# Counting photons with a clock

A crystal contains luminescent ions placed at random on a simple cubic lattice. A lone excited ion always emits a photon, with a mean lifetime $\tau = 200$ µs. Each dopant on one of its six nearest sites opens a loss channel without light, at a rate of $3.8/\tau$. Excitations do not hop between ions in this model, and its parameters are illustrative, not fitted to a compound.

Two experiments probe such a crystal. One counts the photons emitted per excitation, the yield. The other excites all dopants with equal probability in a short pulse and records how the light fades, scaled to 1 at the start. The figure shows the calculated yield and four ways to condense the fading into one time.

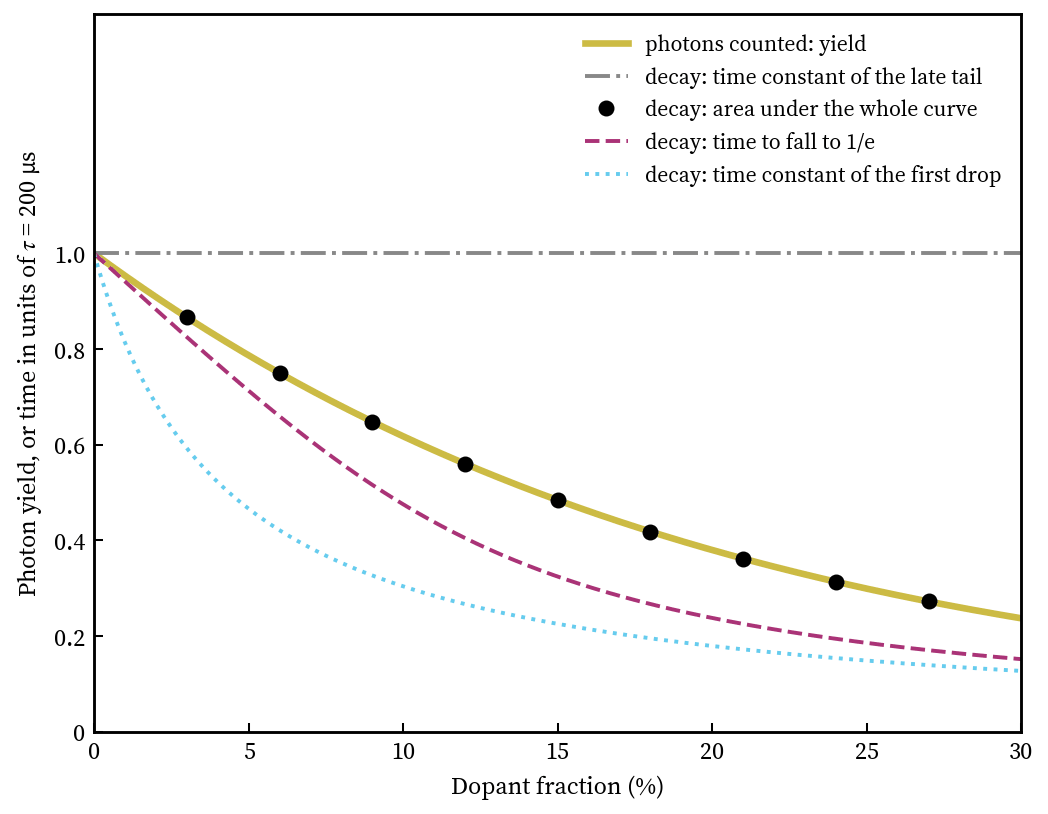

## Exercise

In one sample, the light falls to $1/e$ of its initial value in 80 µs.

1. What is the sample's photon yield?
2. Which of the four times can replace the photon count at every dopant fraction marked? Derive the reason.
3. What share of the sample's photons comes from ions with no dopant on any nearest site?

## Solution

**1.** In units of $\tau$, the measured time is $80/200 = 0.40$. The dashed magenta curve reaches this height at a dopant fraction of about 12 %. Straight above, the yellow curve gives a yield of about 0.56. The $1/e$ time divided by $\tau$ would have understated it by more than a quarter.

**2.** The area: the black points lie on the yellow curve. Let $S(t)$ be the fraction of excitations still alive at time $t$. Every living excitation emits at the same rate $1/\tau$, whatever its neighbours do, so the light is proportional to $S$ and the scaled trace is $S(t)$ itself. Adding up the photons per excitation gives

$$
\text{yield} = \int_0^\infty \frac{S(t)}{\tau}\,dt = \frac{\text{area under the scaled trace}}{\tau}.
$$

Nothing here requires an exponential decay. What it does require is a common emission rate and a trace that catches the true start. If the detector misses the first drop, the trace is scaled to too low a value and the area comes out too large.

**3.** All six nearest sites are empty with probability

$$
(1-0.12)^6 = 0.464.
$$

These ions have no loss channel, so each excitation yields one photon. They are also the ones that set the late tail, which is why the grey line stays level. Their share of the light is

$$
\frac{0.464}{0.56} \approx 0.83.
$$

Fewer than half of the excited ions supply over four fifths of the photons. The $1/e$ time gives too little weight to their long tail; the area counts it in full.